# How many sub-wordline segments give the least wire delay in a DRAM row?

## Question

I am modelling one row of a low-power DRAM. A main wordline of resistance $R_g$ runs along the row and feeds $n$ small sub-drivers, each with input capacitance $C_d$. The local wordline, of total resistance $R_l$ and total capacitance $C_l$, is cut into $n$ pieces, and each sub-driver drives one piece from its end.

More cuts make the pieces faster, but every cut hangs another capacitor on the main line. Which $n$ makes the summed Elmore delay of the wires least? How should I round it to an integer, and does the main line's own capacitance matter? What changes when the output resistance of the small drivers is counted?

## Answer

Under the premises below, the summed wire delay, taken as a function of a real variable $n$, is least at the value $n_0$ given by

$$
n_0^3=\frac{2R_lC_l}{R_gC_d}.
$$

The cube arises because the main-line delay grows linearly with $n$, while the delay of a local piece falls as $1/n^2$. Sections 1 to 5 derive this result, Section 6 gives the rounding rule, and Sections 7 to 9 treat driver placement, energy and driver resistance.

### 1. Premises and conventions

1. **Main line.** It runs from its input at $x=0$ to an open end at $x=L$. Its resistance $R_g$ and its own capacitance $C_g$ are spread uniformly over that length.

2. **Local line.** It has the same length $L$ and is cut into $n$ equal pieces. Its resistance $R_l$ and capacitance $C_l$ are totals for the whole row and are spread uniformly. The gates of the cell transistors are included in $C_l$.

3. **Placement.** Sub-driver $k$, with $k=1,\dots,n$, taps the main line at $x_k=kL/n$. It drives piece $k$ from that end, and the other end of the piece is open. The drivers take up no length, and $R_g$, $C_g$, $R_l$, $C_l$ and $C_d$ are independent of $n$.

4. **Linear elements.** All resistances and capacitances are constant. Every capacitor returns to a fixed potential. The model has no inductance and no leakage.

5. **Drivers.** The input of a sub-driver is the capacitance $C_d$. Its output is a voltage source that repeats the input voltage after a fixed time $t_b$, independent of $n$, and does not act back on the input. The main line is also driven by a voltage source. Both kinds of source have zero output resistance until Section 9.

6. **Excitation.** All lines start at zero voltage, and the input of the main line steps to $V$ at $t=0$.

The quantity to be minimised is the Elmore delay of the main line plus that of a local piece, taken along the path to the slowest cell.

### 2. The Elmore delay, and why the two stages add

Let $u(t)=v(t)/V$ be the step response at some point, normalised so that it tends to 1. The Elmore delay of that point is defined as the area between the final value and the response:

$$
\tau=\int_0^\infty\left[1-u(t)\right]dt. \tag{1}
$$

For a single resistor $R$ charging a capacitor $C$, we have $1-u=e^{-t/RC}$, so this convention gives $\tau=RC$.

The transfer function $H(s)$ from the input to that point is $s$ times the Laplace transform of $u$. Writing $u=1-(1-u)$ and expanding at small $s$ gives

$$
H(s)=1-s\int_0^\infty\left[1-u(t)\right]e^{-st}\,dt=1-s\tau+O(s^2). \tag{2}
$$

By premise 5 a local piece does not load the main line, so the transfer function of the whole path is a product of three factors. They belong to the main line, the sub-driver and the local piece:

$$
H_g(s)\,e^{-st_b}\,H_l(s)=1-s\,(\tau_g+t_b+\tau_l)+O(s^2).
$$

Comparison with (2) shows that the Elmore delay of the path is $\tau_g+t_b+\tau_l$. The constant $t_b$ cannot move the minimum, so we minimise the wire delay

$$
T=\tau_g+\tau_l .
$$

### 3. The delay of a loaded line

Take a ladder with nodes $1,\dots,N$, driven at node 0. A resistor $r_j$ joins node $j-1$ to node $j$, and a capacitor $c_j$ loads node $j$. By Kirchhoff's current law, the current $I_j$ in $r_j$ charges all the capacitors beyond that resistor:

$$
I_j=\sum_{k=j}^{N}c_k\,\frac{dv_k}{dt}.
$$

By Ohm's law, the voltage lost between the source and node $i$ is

$$
V-v_i=\sum_{j=1}^{i}r_jI_j=\sum_{j=1}^{i}r_j\sum_{k=j}^{N}c_k\,\frac{dv_k}{dt}. \tag{3}
$$

To integrate this we need the final voltages. The quantity $W=\tfrac12\sum_k c_k(V-v_k)^2$ obeys $dW/dt=-\sum_j r_jI_j^2$, as follows from $c_k\,dv_k/dt=I_k-I_{k+1}$, with $I_{N+1}=0$, and a summation by parts. Both $W$ and the dissipated power are positive definite quadratic forms in the deviations $V-v_k$. Hence $W$ decays at least exponentially, every node tends to $V$, and the integral (1) converges.

Now integrate (3) over all time and divide by $V$. Each $dv_k/dt$ integrates to $V$, which leaves

$$
\tau_i=\sum_{j=1}^{i}r_j\sum_{k=j}^{N}c_k . \tag{4}
$$

Each resistor on the way to node $i$ is thus multiplied by all the capacitance downstream of it. Every term is positive, so the delay increases along the line and the far end is slowest.

Exchanging the two sums gives a second form:

$$
\tau_i=\sum_{k=1}^{N}c_k\sum_{j=1}^{\min(i,k)}r_j . \tag{5}
$$

Here each capacitor is multiplied by the resistance that its charging path shares with the path to node $i$. This expression is linear in the capacitances, so the contributions of the wire and of the sub-drivers can be found separately and added.

For a uniform line of total resistance $R$ and total capacitance $C$, let $\xi$ be the position as a fraction of the length. Refining the ladder turns (5) into an integral. The element $C\,d\xi'$ shares the resistance $R\min(\xi,\xi')$ with the path to $\xi$, so

$$
\tau(\xi)=RC\left[\int_0^{\xi}\xi'\,d\xi'+\int_{\xi}^{1}\xi\,d\xi'\right]=RC\left(\xi-\frac{\xi^2}{2}\right). \tag{6}
$$

At the open end this is $RC/2$.

### 4. The two wire delays

**Main line.** Consider the tap of sub-driver $k$. The wire's own capacitance contributes (6) with $\xi=k/n$. The input capacitance of sub-driver $j$ shares the resistance $R_g\min(j,k)/n$ with the path to that tap. The sum needed in (5) is

$$
\sum_{j=1}^{n}\min(j,k)=\frac{k(k+1)}{2}+k(n-k)=\frac{k(2n+1-k)}{2}.
$$

The delay at tap $k$ is therefore

$$
\tau_{g,k}=R_gC_g\left(\frac{k}{n}-\frac{k^2}{2n^2}\right)+R_gC_d\,\frac{k(2n+1-k)}{2n}.
$$

The slowest tap is the last one, $k=n$, where

$$
\tau_g=\frac{R_gC_g}{2}+\frac{R_gC_d\,(n+1)}{2}. \tag{7}
$$

Each added sub-driver raises this delay by the same amount, $R_gC_d/2$. For $n=1$ the driver term is $R_gC_d$, the delay of one capacitor behind the whole resistance.

**Local piece.** Each piece has resistance $R_l/n$ and capacitance $C_l/n$. By (6), the delay at its open end is

$$
\tau_l=\frac12\,\frac{R_l}{n}\,\frac{C_l}{n}=\frac{R_lC_l}{2n^2}. \tag{8}
$$

The square appears because a cut shortens the resistance and the capacitance together.

The factor $1/2$ in (8) also follows from the line equation. On one piece, the Laplace-transformed voltage obeys $d^2\tilde v/d\xi^2=q^2\tilde v$ with $q^2=sR_lC_l/n^2$. No current leaves the open end, so $d\tilde v/d\xi=0$ at $\xi=1$, and $\tilde v$ is proportional to $\cosh[q(1-\xi)]$. The ratio of the end voltage to the input voltage is

$$
H_l(s)=\frac{1}{\cosh q}=1-s\,\frac{R_lC_l}{2n^2}+O(s^2),
$$

which by (2) reproduces (8).

### 5. The minimum

All pieces are alike, so the slowest cell lies at the open end of the piece fed by the last tap. Adding (7) and (8) gives

$$
T(n)=T_0+An+\frac{B}{n^2}, \tag{9}
$$

with the constants

$$
T_0=\frac{R_g(C_g+C_d)}{2},\qquad A=\frac{R_gC_d}{2},\qquad B=\frac{R_lC_l}{2}.
$$

Treat $n$ for now as a positive real number. The first two derivatives are

$$
T'(n)=A-\frac{2B}{n^3},\qquad T''(n)=\frac{6B}{n^4}>0 .
$$

The function is strictly convex and grows without bound both as $n\to0$ and as $n\to\infty$. Its single stationary point is therefore the global minimum. Setting $T'=0$ gives $n_0^3=2B/A$, that is,

$$
\boxed{\,n_0^3=\frac{2R_lC_l}{R_gC_d}\,} \tag{10}
$$

under premises 1 to 6. The factors $1/2$ in $A$ and $B$ cancel, and the remaining 2 comes from differentiating $n^{-2}$. The main line's own capacitance sits in the constant $T_0$, so it adds to the delay without moving the optimum.

Equation (10) can be written as $An_0=2B/n_0^2$. At the optimum, the growing term is twice the local delay. The least delay follows:

$$
T(n_0)-T_0=\frac32An_0=\frac34\left(2R_lC_l\,R_g^2C_d^2\right)^{1/3}. \tag{11}
$$

To find the cost of missing the optimum, put $y=n/n_0$ and use $B=An_0^3/2$ in (9):

$$
\frac{T(n)-T_0}{T(n_0)-T_0}=\frac{2y+y^{-2}}{3}=1+\frac{(y-1)^2(2y+1)}{3y^2}. \tag{12}
$$

The excess is quadratic in $y-1$ near the optimum. Halving $n$ multiplies $T-T_0$ by $5/3$, whereas doubling $n$ multiplies it by $17/12$. Too few segments by a factor of two thus cost more delay than too many by the same factor.

### 6. Rounding to an integer

Compare neighbouring integers directly. From (9),

$$
T(n+1)-T(n)=A-B\,\frac{2n+1}{n^2(n+1)^2}=A\left(1-\frac{n_0^3}{b_n^3}\right),
$$

where the threshold $b_n$ is defined by

$$
b_n^3=\frac{2n^2(n+1)^2}{2n+1}. \tag{13}
$$

One more segment lowers the delay when $n_0>b_n$ and raises it when $n_0<b_n$. At $n_0=b_n$ the two choices tie.

Two identities locate the threshold. With $m=n+\tfrac12$,

$$
b_n^3-n^3=\frac{n^2(3n+2)}{2n+1}>0,\qquad b_n^3=m^3\left(1-\frac{1}{4m^2}\right)^2<m^3 .
$$

Hence $n<b_n<n+\tfrac12$, and the thresholds increase with $n$. The delay falls at each step until the first $n$ with $b_n\ge n_0$ and does not fall after it. That $n$ is the best integer, which I call $n_*$.

For $n_0\ge1$ the rule is to take $n=\lfloor n_0\rfloor$ and to add one if $n_0$ exceeds $b_n$. The switch occurs below the half-integer, so this rule differs from rounding to the nearest integer when $b_n<n_0<n+\tfrac12$. For $n_0<1$ the best choice is a single piece.

Since $b_1^3=8/3$, two pieces beat one when $R_lC_l>\tfrac43R_gC_d$.

### 7. Drivers at the other end of each piece

The capacitance $C_g$ dropped out of (10) because premise 3 keeps the last tap at $x=L$ for every $n$. Suppose instead that each driver sits at the end of its piece nearer the input, $x_k=(k-1)L/n$, while the main line still has the length $L$.

The last tap is then at $\xi=1-1/n$, and (6) gives $\tfrac12R_gC_g(1-1/n^2)$ for the wire. By (5) the drivers contribute $R_gC_d\sum_{k=1}^{n}(k-1)/n=\tfrac12R_gC_d(n-1)$. The local delay is unchanged, so

$$
T_{\rm near}(n)=\frac{R_g(C_g-C_d)}{2}+An+\frac{R_lC_l-R_gC_g}{2n^2}.
$$

This has the form of (9). Provided $R_lC_l>R_gC_g$, its minimum lies at

$$
n_{\rm near}^3=n_0^3\left(1-\frac{R_gC_g}{R_lC_l}\right). \tag{14}
$$

The ratio of the $RC$ products of the two uncut lines thus measures how much the placement matters. The following sections keep the placement of premise 3.

### 8. Energy and small sub-drivers

Let the main line be charged from a supply at voltage $V$ and then discharged to ground. The supply delivers the charge $(C_g+nC_d)V$, so one cycle takes the energy

$$
E(n)=(C_g+nC_d)\,V^2 . \tag{15}
$$

The local pieces together present $C_l$ for every $n$, so their charging energy does not enter the choice. Any $n$ above $n_*$ costs more energy than $n_*$ and gains no wire delay. Below $n_*$, each segment removed saves $C_dV^2$ and adds delay.

Now vary $C_d$ with the wires fixed. Equation (10) gives $n_0\propto C_d^{-1/3}$, so smaller drivers call for more segments. Their total load at the optimum still falls, since $n_0C_d\propto C_d^{2/3}$, and by (11) the delay $T(n_0)-T_0$ falls with the same power. Dividing $C_d$ by 8 doubles $n_0$ and divides both of these quantities by 4.

### 9. Counting the output resistances

Give the main-line source an output resistance $R_m$ and each sub-driver an output resistance $R_d$, both constant and independent of $n$. By (4), each of these multiplies all the capacitance downstream of it. Apart from $t_b$, the path delay becomes

$$
T_{\rm tot}(n)=T(n)+R_m(C_g+nC_d)+\frac{R_dC_l}{n}. \tag{16}
$$

The added terms are convex, so there is still a single minimum. Using $An_0^3=R_lC_l$, the derivative is

$$
T_{\rm tot}'(n)=A\left[1+\frac{2R_m}{R_g}-\frac{n_0^3}{n^3}\left(1+\frac{nR_d}{R_l}\right)\right].
$$

The new optimum $n_1$ is therefore the positive root of

$$
\left(1+\frac{2R_m}{R_g}\right)n_1^3=n_0^3\left(1+\frac{n_1R_d}{R_l}\right). \tag{17}
$$

This reduces to (10) when both output resistances vanish.

The direction of the shift follows from the slope at $n_0$, which is $A\,(2R_m/R_g-n_0R_d/R_l)$. If $n_0R_d/R_l>2R_m/R_g$, the slope is negative and $n_1>n_0$. If the inequality is reversed, $n_1<n_0$. The ratio $n_0R_d/R_l$ compares the resistance of a sub-driver with that of the piece it drives, so resistive sub-drivers push the optimum towards more segments.

### 10. Numerical illustration: a low-power row with small sub-drivers

Take a model row with the following assumed parameters. All results in this section are the model's.

| Assumed parameter | Value |
|---|---|
| Main-line resistance $R_g$ | 5 kΩ |
| Main-line capacitance $C_g$ | 200 fF |
| Total local resistance $R_l$ | 200 kΩ |
| Total local capacitance $C_l$ | 1 pF |
| Sub-driver input capacitance $C_d$ | 2 fF |
| Voltage swing $V$ | 3 V |

The two time constants in (10) are $R_lC_l$ = 200 ns and $R_gC_d$ = 10 ps. They give $n_0^3$ = 40000 and $n_0$ = 34.20. Placing the drivers at the near ends would give 34.14 by (14).

The threshold (13) for going from 34 to 35 segments is 34.495. Since $n_0$ lies below it, the best integer is **$n_*$ = 34**. Equations (7), (8) and (15) give the following values.

| $n$ | $\tau_g$ (ns) | $\tau_l$ (ns) | $T$ (ns) | $E$ (pJ) |
|---|---|---|---|---|
| 8 | 0.545 | 1.562 | 2.107 | 1.94 |
| 16 | 0.585 | 0.391 | 0.976 | 2.09 |
| 24 | 0.625 | 0.174 | 0.799 | 2.23 |
| **34** | 0.675 | 0.087 | **0.762** | 2.41 |
| 64 | 0.825 | 0.024 | 0.849 | 2.95 |

With an uncut local line the wire delay would be 101 ns. Of the least delay, 0.505 ns is the constant $T_0$, which no choice of $n$ removes.

Suppose the power budget lets the wire delay exceed its least value by 5 %. The smallest count within that allowance is 24. It raises $T$ by 4.9 % and lowers the main-line energy by 7.5 %.

Finally, assume output resistances $R_d$ = 10 kΩ for the small sub-drivers and $R_m$ = 1 kΩ for the main-line source. Then $n_0R_d/R_l$ = 1.71 exceeds $2R_m/R_g$ = 0.400, so the optimum moves up. Equation (17) gives $n_1$ = 45.4, and comparing the two neighbouring integers in (16) selects 45 segments, with $T_{\rm tot}$ = 1.29 ns.

Measured against that minimum, the energy-saving choice of 24 segments is slower by 13 %. The wire optimum of 34 segments gives $T_{\rm tot}$ = 1.32 ns, which is slower by 2.5 %.

Both $T$ and $T_{\rm tot}$ fall steeply at small $n$ and rise only slowly beyond their minima, as the figure shows for the tabulated parameters. The wire delay $T$, the sum of the rising $\tau_g$ and the falling $\tau_l$, is least at $n_0$ = 34.2. Counting $R_d$ = 10 kΩ and $R_m$ = 1 kΩ lifts the curve to $T_{\rm tot}$ and moves its shallow minimum to $n_1$ = 45.4.

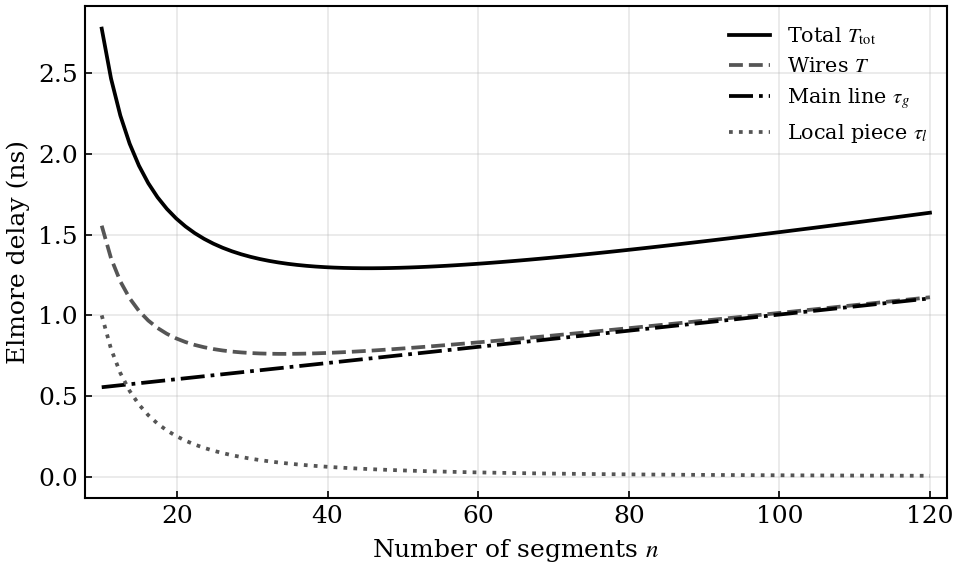

